Large scattering length and the shallow bound or virtual state

Conventions and statement

Two particles of reduced mass μ interact through a real central potential V(r). It is piecewise continuous and vanishes for r > R. With U = 2μV/ħ² and energy E = ħ²k²/(2μ), the s-wave radial function obeys u″ = (U − k²)u with u(0) = 0. For r > R and real k > 0 it is proportional to sin(kr + δ). The S-matrix element is S = e^(2iδ), and the scattering length a and effective range r₀ are defined by

k cot δ = −1/a + r₀k²/2 + O(k⁴).

The potential depends continuously on a parameter λ, and 1/a passes through zero at λ = λ₀. This point is called threshold. Near it |a| is much larger than R and |r₀|. The claims are:

(i) S has one pole k = iκ near k = 0, with κ real and 1/a = κ − r₀κ²/2 up to higher powers of κ.

(ii) To leading order κ = 1/a and E = −ħ²/(2μa²). The pole is a bound state for a > 0 and a virtual state for a < 0.

(iii) To leading order the s-wave cross section of distinguishable particles is σ = 4π/(k² + κ²).

Both derivations use the regular solution φ(k, r), fixed by φ = 0 and φ′ = 1 at r = 0. The equation and these initial values contain k through k² alone, so φ and φ′ at r = R are entire functions of k². At k = 0 the outer solution is φ(R) + (r − R)φ′(R), which vanishes at r = a. Hence

a = R − φ(R)/φ′(R) at k = 0.

Threshold therefore means φ′(R) = 0 at k = 0. There φ(R) ≠ 0, since a solution that vanishes together with its slope is zero everywhere.

First derivation: a Wronskian identity in the energy

Let ε = k² be real, of either sign. Continue the outer solution, which obeys the free equation v″ = −εv, inward to r = 0. At threshold and ε = 0 it is the nonzero constant φ(R). By continuity its value at r = 0 stays nonzero near threshold and for small |ε|, so it can be scaled to v_ε(0) = 1. Let u_ε be the regular solution with the same scale, so that u_ε = v_ε for r ≥ R. Define q(ε) = v_ε′(0). This function is analytic near ε = 0. At zero energy v₀ = 1 − r/a, and thus q(0) = −1/a.

The differential equations give

(u₀u_ε′ − u_εu₀′)′ = −εu₀u_ε,
(v₀v_ε′ − v_εv₀′)′ = −εv₀v_ε.

Integrate both from 0 to R and subtract. The terms at R cancel. At r = 0 the u terms vanish, while the v terms give q(ε) + 1/a. The result is

q(ε) = −1/a + ε ∫₀ᴿ (v₀v_ε − u₀u_ε) dr.

No approximation has been made in this identity. Since v_ε and u_ε are analytic in ε, the integral equals its value at ε = 0 plus O(ε):

q(ε) = −1/a + r₀ε/2 + O(ε²), r₀ = 2 ∫₀ᴿ (v₀² − u₀²) dr.

For ε = k² > 0 the outer function is v = cos kr + cot δ sin kr, so q = k cot δ. This confirms that the integral is the effective range defined above. It also gives

S = (cot δ + i)/(cot δ − i) = (q + ik)/(q − ik).

A pole requires q(k²) = ik. At k = iκ this reads q(−κ²) = −κ, or

κ − 1/a − r₀κ²/2 + O(κ⁴) = 0.

The left side has slope 1 in κ at κ = 0. By the implicit function theorem there is one small real root for each sufficiently small 1/a, and it satisfies

1/a = κ − r₀κ²/2 + O(κ⁴).

For κ ≠ 0 the numerator of S at this point is −2κ, so the pole is not cancelled. The outer function there is e^(−κr). It is normalisable for κ > 0, a bound state, and grows with r for κ < 0, a virtual state. Solving for κ by iteration gives

κ = 1/a + r₀/(2a²) + O(1/a³),
E = −ħ²κ²/(2μ) = −[ħ²/(2μa²)] [1 + r₀/a + O(1/a²)].

For small 1/a the sign of κ is the sign of a, which proves (ii).

The s-wave amplitude is f = 1/(k cot δ − ik), so σ = 4π/[k² + (k cot δ)²]. Eliminating 1/a by the pole equation, with the terms beyond r₀ dropped, gives

k cot δ = −κ + r₀(k² + κ²)/2,
σ = 4π / {(k² + κ²)[1 − r₀κ + r₀²(k² + κ²)/4]}.

As r₀κ and r₀k tend to zero, the square bracket tends to 1 and (iii) follows.

Second derivation: one zero of the Jost function

This route works in the complex k plane and uses no Wronskian integral. Define the Jost function

F(k) = e^(ikR)[φ′(k, R) − ikφ(k, R)].

It is entire in k. Matching value and slope at R gives, for r ≥ R,

φ = [F(−k)e^(ikr) − F(k)e^(−ikr)]/(2ik).

Comparison with sin(kr + δ) yields S = F(−k)/F(k).

At threshold F(0) = φ′(R) = 0, while F′(0) = −iφ(R) ≠ 0. The zero is simple. Choose a disk |k| < K in which F has no other zero at threshold. By Hurwitz's theorem, F has one zero in this disk for λ close enough to λ₀. Since V is real, F(−k*) = F(k)*, so zeros occur in pairs k and −k*. A single zero must coincide with its partner and lies on the imaginary axis at k = iκ, with κ real. Factor it out:

F(k) = (κ + ik)G(k), G(k) ≠ 0 for |k| < K.

Then

S = [(κ − ik)/(κ + ik)] e^(2iβ(k)), e^(2iβ(k)) = G(−k)/G(k).

The phase β is analytic in the disk, odd in k and real for real k, so β = bk + dk³ + O(k⁵). The coefficients b and d stay bounded as λ → λ₀, because G stays away from zero in a smaller disk.

For κ ≠ 0 the first factor of S has the phase −arctan(k/κ). With the addition theorem for the tangent,

k cot δ = k[1 + (k/κ) tan β]/[tan β − k/κ].

Insert tan β = bk + (d + b³/3)k³ + O(k⁵) and compare powers of k:

1/a = κ/(1 − bκ),
r₀ = −2b/(1 − bκ) − 2κ²(d + b³/3)/(1 − bκ)².

Hence r₀ = −2b + O(κ), and

1/a = κ + bκ² + O(κ³) = κ − r₀κ²/2 + O(κ³).

This is (i). At k = iκ the factor multiplying e^(−ikr) in φ vanishes, which leaves φ proportional to e^(−κr). The pole is thus bound for κ > 0 and virtual for κ < 0. Because κ = 1/a at leading order, E = −ħ²κ²/(2μ) gives (ii).

For the cross section use f = (S − 1)/(2ik). If β is set to zero,

S − 1 = −2ik/(κ + ik), f = −1/(κ + ik), σ = 4π|f|² = 4π/(k² + κ²).

Restoring β adds to f the term [(κ − ik)/(κ + ik)](e^(2iβ) − 1)/(2ik). Its modulus is |sin β|/k, which stays bounded as k and κ tend to zero, whereas 1/|κ + ik| diverges. This proves (iii).

A model pair with the mass of Sr-86

Take two atoms of mass 85.909 amu each, so that μ is half this mass. The model has an assumed scattering length a = 800 bohr and an assumed effective range r₀ = 200 bohr. The leading formula gives a binding energy |E|/h = 6.56 × 10⁴ Hz.

Keeping r₀ in the pole equation, and taking the root that tends to 1/a as r₀ → 0, gives

κ = [1 − √(1 − 2r₀/a)]/r₀.

Here κa = 1.17, and the binding energy becomes |E|/h = 9.01 × 10⁴ Hz. The other root of the quadratic tends to 2/r₀ as 1/a → 0, so it does not belong to the small-κ expansion. If a is reversed in sign at the same r₀, the small root has κ|a| = −0.899, a virtual state.

Sr-86 has even proton and neutron numbers, so the neutral atom contains an even number of fermions and is a boson. For two such atoms in the same internal state the s-wave amplitude is f(θ) + f(π − θ) = 2f. Counting each pair of opposite outgoing directions once, the cross section is 2π|2f|² = 8π|f|², twice the value for distinguishable particles:

σ = 8π/(k² + κ²) at leading order.

At ka = 0.5, setting κ = 1/a gives σ = 3.60 × 10⁴ nm². The effective-range form gives 3.79 × 10⁴ nm². Inserting the improved κ while omitting the square bracket of the first derivation gives 2.78 × 10⁴ nm², which lies further from the effective-range value than the leading result does. In this model the shift of the pole and the bracket must be kept together.

The cross section σ of the identical bosons is plotted against ka in the three forms, with a = 800 bohr and r₀ = 200 bohr held fixed. The leading form meets the effective-range form at k = 0 and lies below it at larger ka. The form with the improved κ but without the bracket is too low already at k = 0 and stays the lowest over the whole range shown.

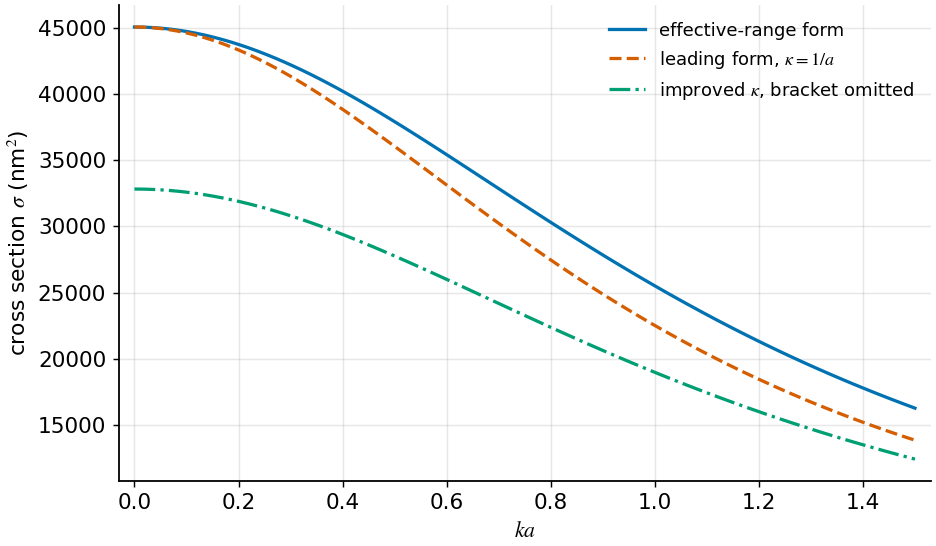

What each route assumes

Both routes assume a real, central, piecewise continuous potential that vanishes beyond R, an s wave, and a parameter that brings the system continuously close to threshold. The leading cross section further requires k to be small compared with 1/R and 1/|r₀|.

The first route assumes that the outer solution can be scaled to 1 at the origin, which was shown near threshold, and that q can be expanded in energy. It expresses r₀ as an integral over the zero-energy solution and leaves a remainder O(κ⁴) in the pole equation.

The second route assumes that F can be continued to complex k and that one simple zero is isolated near k = 0. Both properties were derived from the finite range and the s-wave threshold condition. It obtains r₀ from the background phase and, at the order carried here, leaves a remainder O(κ³).